# A missing dip would not rule out the trap peak

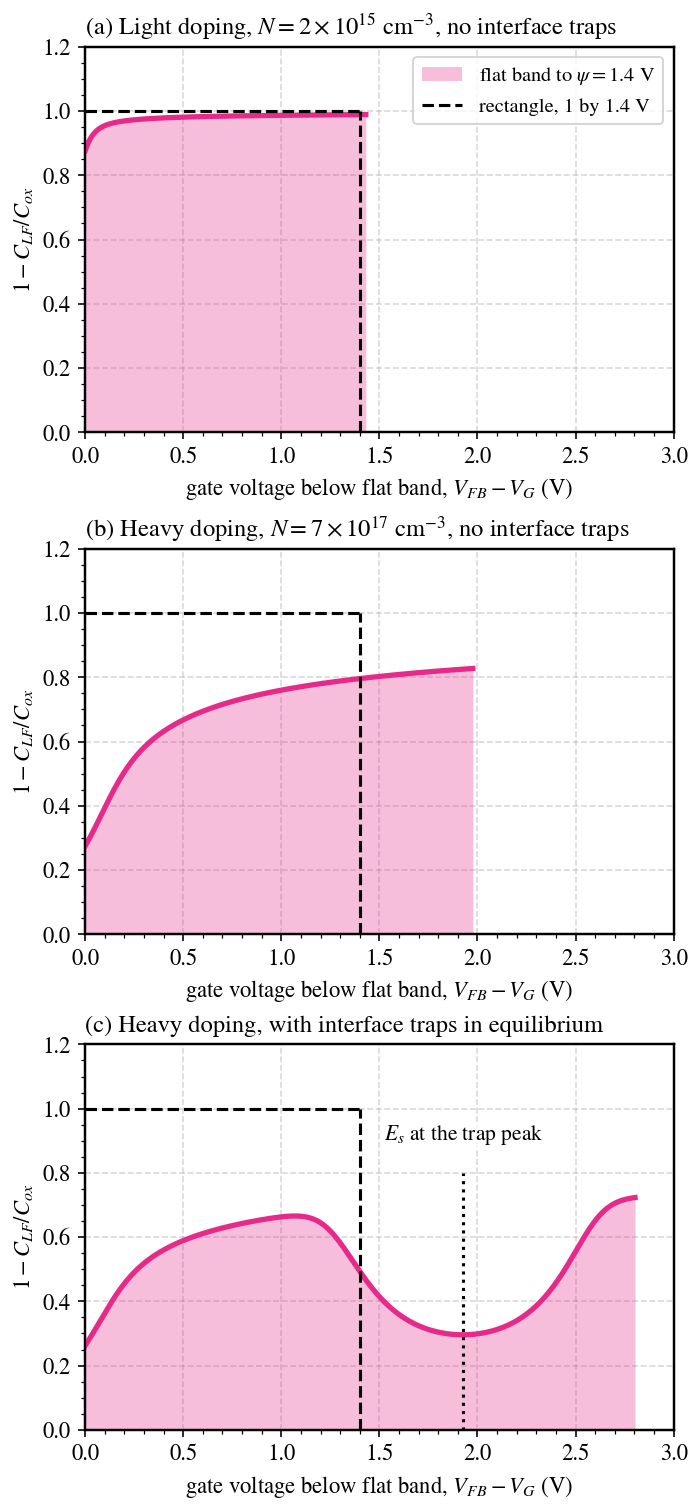

The authors conclude from panel (c) that a slow C–V sweep of this capacitor at 200 K would reveal the interface-trap peak as a dip, and that a sweep without the dip would rule the peak out. The figure alone does not support this.

**What panel (a) establishes.** The height of the curve, $1 - C_{LF}/C_{ox}$, is the fraction of each small gate-voltage step that goes into bending the semiconductor bands; the insulator takes the rest. The area from flat band is therefore the total band bending $\psi$. With light doping, the shaded area almost coincides with the 1.4 V rectangle.

**What panel (b) adds.** Heavier doping gives the insulator a larger share. Each full grid cell is worth $0.2 \times 0.5\ \mathrm{V} = 0.1$ V, so the reader can count cells and check that the strip beyond the rectangle repays what is missing under its top edge.

**What panel (c) adds.** The same count holds with traps, but the sweep is longer. The reciprocal of the height at the dotted line is the gate voltage needed there per volt of bending. Comparing the right-hand ends of (b) and (c) gives about 0.8 V of extra gate voltage. With $C_{ox} = 0.90\ \mu\mathrm{F\,cm^{-2}}$, this corresponds to

$$\frac{C_{ox}\,\Delta V}{e} \approx 4.5\times10^{12}\ \mathrm{cm^{-2}}$$

electrons that must leave the traps during the sweep.

**What is missing is time.** The panel title says "in equilibrium", which is an assumption of the calculation. The model semiconductor resembles n-type 4H-SiC, and its assumed trap peak lies 1.03 eV below the conduction band. The mean time for thermal emission of an electron is

$$\tau = \frac{e^{1.03\ \mathrm{eV}/k_BT}}{\sigma v N_c}.$$

With the model's capture cross-section $\sigma = 6\times10^{-16}\ \mathrm{cm^2}$, thermal velocity $v \approx 1.5\times10^{7}\ \mathrm{cm\,s^{-1}}$ and effective density of states $N_c = 9.8\times10^{18}\ \mathrm{cm^{-3}}$, $\tau$ is about $10^{15}$ s at 200 K, or some thirty million years. In a dark sweep starting at flat band, these traps would stay filled and the dip would not appear. The area would still give $\psi$, provided the capacitance came from the charge actually flowing during the ramp: correct band bending is no evidence that the traps have responded.

**Requested.** Please state the sweep time and compare it with $\tau$ across the trap distribution. A measurement at higher temperature would be a fairer test: at 600 K, with the same trap depth and $\sigma$, $\tau$ falls to about half a millisecond. The equilibrium curve should then be recalculated for that temperature. Without such evidence, the conclusion should be limited to traps that can follow the sweep.

Run time: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
